The virial $W$ of a three-atom energy can be written with forces on the three sides of the triplet, although the forces on the atoms do not fix them. An arbitrary vector $\mathbf q$ may be placed on the third side $\mathbf d_3$, provided that it is added to the force on arm $\mathbf d_1$ and subtracted from that on $\mathbf d_2$. This changes $W$ by $\mathbf q(\mathbf d_1-\mathbf d_2+\mathbf d_3)$, a product of vector components that vanishes because the triangle closes. Figure 1 shows what happens when a periodic cell opens the triangle.

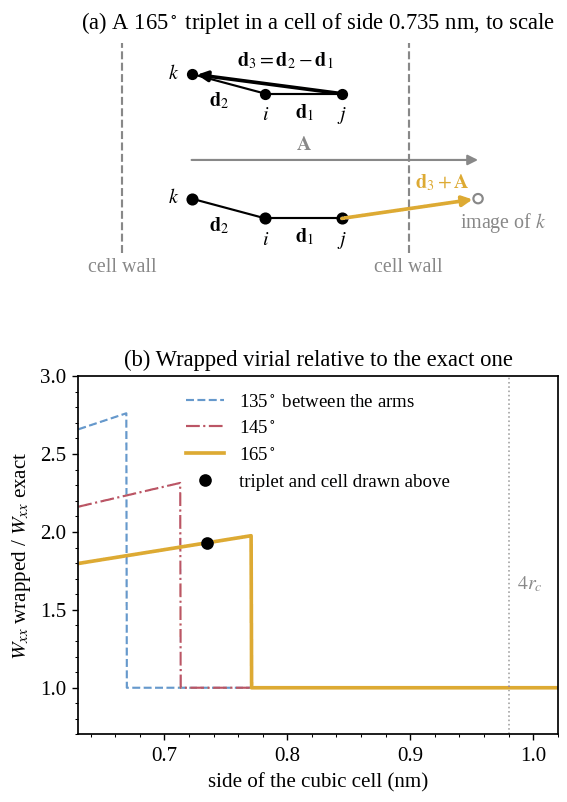

**Figure 1.** Effect of wrapping the third side of a triplet separately to its nearest image. (a) Centre $i$ with neighbours $j$ and $k$, drawn twice in the same cell. Top: the third side formed from the two arms (black arrow). Bottom: the third side after wrapping (yellow arrow), which differs by the lattice vector $\mathbf A$ (grey). (b) Component $W_{xx}$ from the wrapped sides, divided by the exact strain derivative of the energy, for three angles between the arms. Each curve describes a single triplet with both arms 0.196 nm long and $\mathbf d_1$ along $x$. The energy is a Stillinger–Weber-type angular term with cutoff $r_c=0.245$ nm, and $\mathbf q$ is chosen so that all three forces act along their sides. The dotted line marks a cell side of $4r_c$.

The two thick arrows in Fig. 1a start at the same atom but point in nearly opposite directions. The force $\mathbf q$ is the same in both drawings; only the vector that multiplies it has changed. The virial therefore acquires the error $\mathbf q\mathbf A$, whose $xx$ component is proportional to the cell side $L$. The sloping part of the yellow curve in Fig. 1b confirms this. Its excess over one is about 0.80 at $L=0.63$ nm and 0.98 at the top of the step, near 0.77 nm; both give a ratio of excess to side of 1.27 nm$^{-1}$. Within the wrapped range, enlarging the cell thus makes the virial worse, until the error disappears in one step. The step comes when half the cell side equals the $x$ extent of $\mathbf d_3$. A wider angle lengthens this extent, which sets the order of the three steps along the axis.

The height of a step also reveals how the virial is shared among the sides. At the step, wrapping turns a component $-L/2$ into $+L/2$, so the contribution of the third side changes sign at constant magnitude. The contribution of the arms alone must then lie midway between the two levels. For 165° this midpoint is 1.49 times the exact $W_{xx}$, and the third side supplies the remaining $-0.49$. The negative share has a mechanical meaning: the triplet as a whole is in compression along $x$, while the force between $j$ and $k$ is attractive, since the energy favours a smaller angle. Wrapping counts this tension as further compression. The same construction on the blue curve gives a still larger cancellation between arms and third side. Its high ratio reflects a small denominator, however: the exact $W_{xx}$ is $-0.54$ eV at 135° and $-2.19$ eV at 165°. In energy, the error at the top of the blue step is just under 1 eV, against about 2.1 eV for the yellow one.

Every cell in Fig. 1b is longer than $2r_c=0.49$ nm, so the arms themselves are never wrapped wrongly. The third side can be almost twice as long as the cutoff, and a cubic cell is safe for every triplet once its side reaches $4r_c$. Most of the distance between the yellow step and the dotted line is a reserve for longer arms, not for wider angles: straightening the present triplet completely would move its step only to $4\times0.196=0.784$ nm. Forming $\mathbf d_3$ as $\mathbf d_2-\mathbf d_1$ removes the error at any cell size, because the triangle then closes by construction and the choice of $\mathbf q$ again has no effect on the total virial.